In the quantum-confined Stark effect, an electric field $F$ across a quantum well lowers the ground level of a confined carrier. For a well of width $L$ with impenetrable walls, two closed formulas give the size of this shift, measured from the level at zero field with the potential fixed at the well centre. The **quadratic law** treats the field as a weak perturbation. The **triangular-well formula** treats the carrier as pressed against one wall and ignores the other. A third option is to solve the Schrödinger equation numerically, here in a basis of sine functions, and this solution is the reference for both errors below.

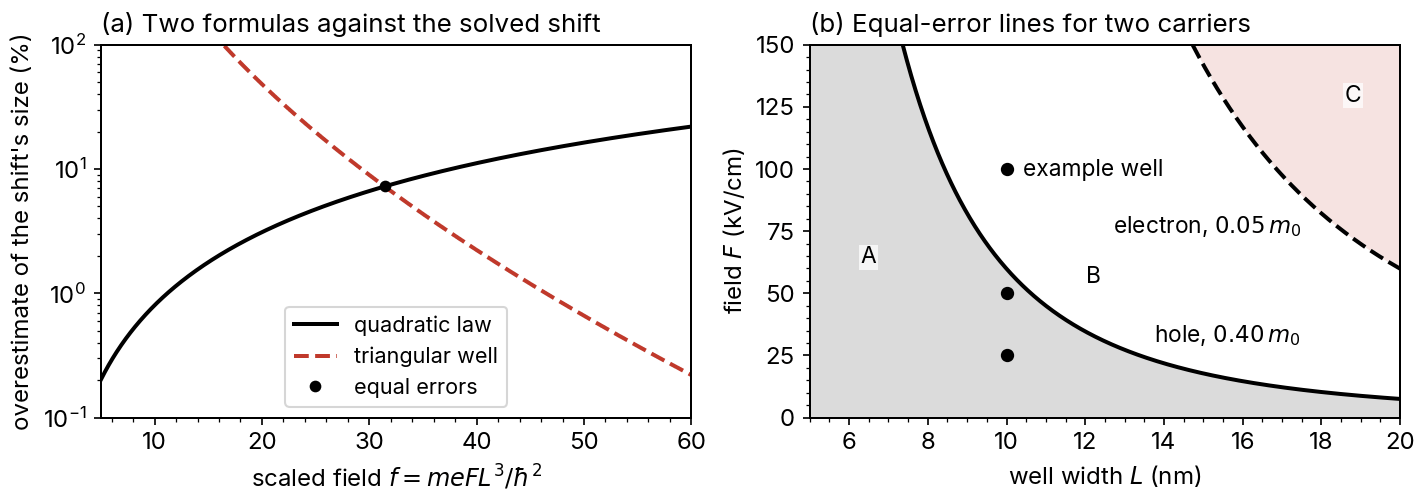

For a carrier of effective mass $m$ and charge of magnitude $e$, the formulas are

$$
|\Delta E|_{\text{quad}}=C\,\frac{m e^2F^2L^4}{\hbar^2},\qquad
|\Delta E|_{\text{tri}}=\frac{eFL}{2}-a_1\left(\frac{\hbar^2e^2F^2}{2m}\right)^{1/3}+\frac{\pi^2\hbar^2}{2mL^2},
$$

with $C=0.002195$ and $a_1=2.338$, where $-a_1$ is the first zero of the Airy function. Their relative errors depend only on the scaled field $f=meFL^3/\hbar^2$, so panel (a) serves every mass and width.

**Choosing between the formulas.** Both curves in panel (a) show overestimates. For the triangular well this follows from the variational principle: removing the far wall enlarges the space open to the carrier and can only lower its energy, which makes the calculated downward shift too large. The quadratic law is also too large throughout the plotted range, because the growth of the true shift falls behind $F^2$. The better formula is therefore the one that gives the *smaller* shift, and the choice can be made without knowing the exact answer.

The same fact limits what agreement between the formulas can prove. At the black dot in panel (a) they return the same number, yet the height of the dot is the error of that number. Averaging the two results cannot reduce it, since both miss on the same side.

**Where both formulas fall short.** The required accuracy decides how much of the axis the formulas can cover. Along the 1% line in panel (a), the quadratic law is adequate up to $f\approx11$, and the triangular well from $f\approx46$. Between these values neither formula suffices. The gap spans a factor of about four in field at fixed mass and width. At fixed mass and field it spans only a factor of $4^{1/3}\approx1.6$ in width, because $f$ grows as $L^3$.

**Two carriers in one well.** An optical transition involves an electron and a hole, whose shifts add. Panel (b) turns the crossing in panel (a) into a line for each carrier, using model masses of $0.05\,m_0$ and $0.40\,m_0$, where $m_0$ is the free-electron mass. Below its line a carrier is better described by the quadratic law, above it by the triangular well. The masses differ by a factor of eight, so at equal field the lines lie a factor of $8^{1/3}=2$ apart in width, as their ends on the upper edge of the panel confirm.

In region A the quadratic law is the better choice for both carriers, and in region C the triangular well is. Region B calls for a different formula for each carrier. The highest of the three dots, a 10 nm well at 100 kV/cm, lies there. Its scaled fields are $f\approx6.6$ for the electron and $f\approx52$ for the hole. At the latter value the curves in panel (a) are more than a factor of ten apart.

With $eF=10$ meV/nm and $\hbar^2/m_0=76.20$ meV nm², the triangular-well formula gives for the hole

$$
|\Delta E_h|\approx50.00-49.56+9.40=9.84\ \text{meV}.
$$

The first two terms nearly cancel, so $a_1$ must not be rounded too early. Adding the electron's quadratic shift of 1.44 meV gives a red shift of 11.28 meV, against 11.22 meV from the numerical solution. The quadratic law applied to both carriers gives 12.96 meV. The mixed choice thus reduces the error from about 15% to about 0.5%.

The two lower dots show the same well at weaker fields. Both lie in region A, but the shading there marks the better formula, not an accurate one. For the hole, the 1% gap found above corresponds to fields from about 21 to 88 kV/cm, which includes both dots. At these two fields the next term of the perturbation series closes the gap: multiplying the quadratic shift by $1-8.10\times10^{-5}f^2$ brings it within 1% of the solved value. By $f=40$ the corrected law is again about 3% off, whereas numerical solution serves across the whole gap.

These accuracies refer to the infinite-well model. Barriers of finite height let the wave functions spread outwards, and for this 10 nm well with 150 meV barriers the total red shift is roughly doubled. For a real structure, the choice of barrier model can therefore matter more than the choice between the two formulas.